# One oscillator mode for the forward ideality factor

I model Ti on p-Si as a metal plane against a uniformly depleted layer with one parabolic hole band. Hole energy $E$ is counted positive into the valence band, from the band edge in the neutral bulk; $q>0$, and forward bias $V>0$ lowers the band bending $\Delta=q(V_{bi}-V)$. Image force is left out, and bulk holes follow Boltzmann statistics with a bias-independent Fermi level.

**The mode.** Let $y$ be the distance from the depletion edge towards the metal. With ionised acceptor density $N$, permittivity $\varepsilon_s$ and tunnelling mass $m$, Poisson's equation gives

$$U(y)=\frac{q^2N}{2\varepsilon_s}y^2=\tfrac12 m\omega^2y^2,\qquad \hbar\omega=\hbar q\sqrt{\frac{N}{m\varepsilon_s}}\equiv 2E_{00}.$$

The metal sits at $y=W$, where $U(W)=\Delta$. My smallest model continues this parabola to $y<0$, which leaves one harmonic mode. I take its forward rate as proportional to the thermal probability density at $W$, with a bias-independent factor.

Put $x=E_{00}/kT$ and $\xi^2=m\omega W^2/\hbar=\Delta/E_{00}$. Mehler's formula sums the Boltzmann-weighted oscillator densities:

$$P(\xi)=\sqrt{\frac{\tanh x}{\pi}}\;e^{-\xi^2\tanh x}\propto e^{-\Delta/E_0},\qquad E_0=E_{00}\coth x.$$

The prefactor contains no $V$. Defining $1/n=kT\,d\ln P/d(qV)$, I get for this model, at any $x$,

$$n=x\coth x=1+\frac{x^2}{3}-\frac{x^4}{45}+O(x^6).$$

The onset of tunnelling is therefore quadratic in $E_{00}/kT$.

The plot below shows $n=x\coth x$ and its quadratic onset $1+x^2/3$ against $x$, the only parameter of either curve. They merge at small $x$, while towards larger $x$ the quadratic form rises above the closed form, reaching 2.33 against 2.07 at $x=2$.

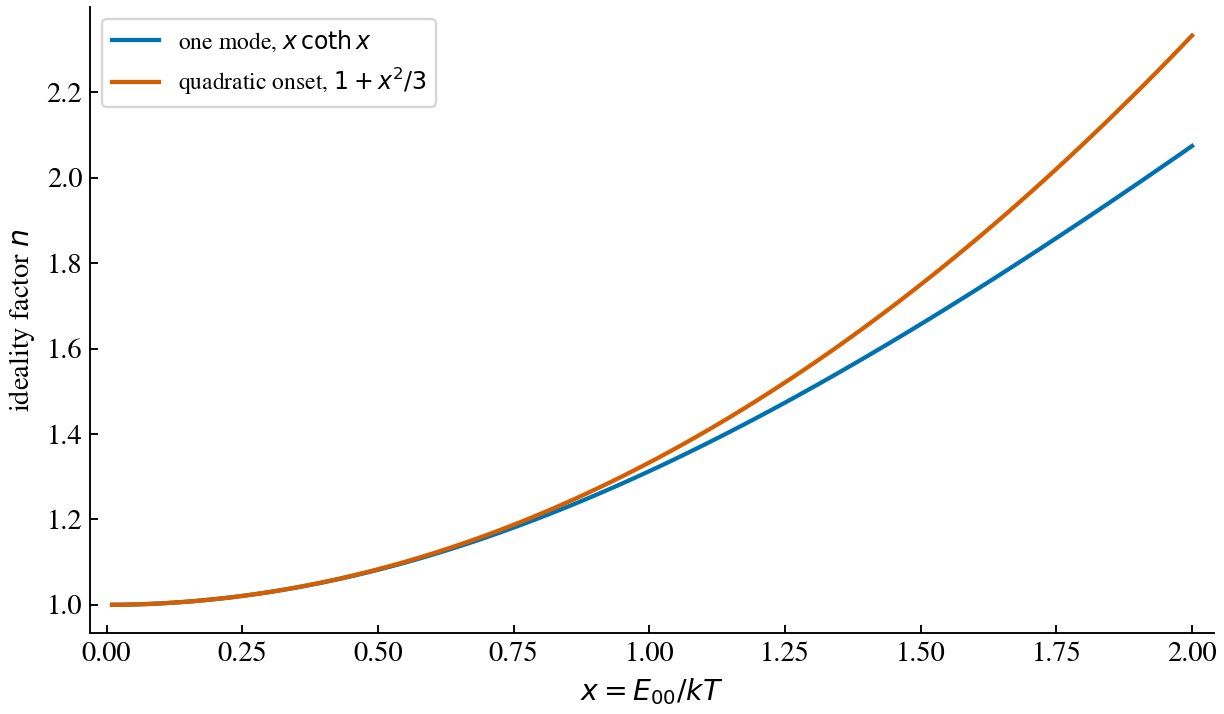

**Comparison with thermionic-field emission.** For the actual half-parabola I use the WKB transmission. With $u=E/\Delta$, the flux below the barrier top is

$$F\propto\Delta\int_0^1 e^{-(\Delta/E_{00})\,\phi(u)}\,du,$$
$$\phi(u)=\sqrt{1-u}-u\,\mathrm{artanh}\sqrt{1-u}+xu.$$

Here $\phi'=x-\mathrm{artanh}\sqrt{1-u}$ vanishes at $u=\mathrm{sech}^2x$, where $\phi=\tanh x$. Since $\phi''=1/(2u\sqrt{1-u})>0$, this is the minimum. Laplace's method for $\Delta\gg E_{00}$, with $x$ fixed, gives

$$F\propto\sqrt{\Delta}\,e^{-\Delta/E_0},\qquad \frac1{n_F}=\frac1n-\frac{kT}{2\Delta}.$$

The exponent is that of the single mode. The factor $\sqrt\Delta$ is the slow bias dependence; neglecting it returns $n=x\coth x$.

**Numbers.** I set $T=$ 100 K and $N=$ 5 × 10¹⁷ cm$^{-3}$, assume $m=$ 0.3 $m_e$ and a band bending $\Delta=$ 0.4 eV, and use the compiled static dielectric constant of Si, 11.7 (Ioffe Institute, 300 K), assumed unchanged at the model temperature. Then $E_{00}=$ 7.01 meV, $kT=$ 8.62 meV and $x=$ 0.813.

| Expression | Ideality factor |
|---|---|
| One mode, $x\coth x$ | 1.211 |
| Quadratic onset, $1+x^2/3$ | 1.220 |
| Laplace, with $\sqrt\Delta$ | 1.227 |
| Numerical integral for $F$ | 1.228 |

The quadratic form lies above the closed form by 0.0091. Restoring $\sqrt\Delta$ raises $n$ by 0.016. These are values of the model with its assumed mass and band bending.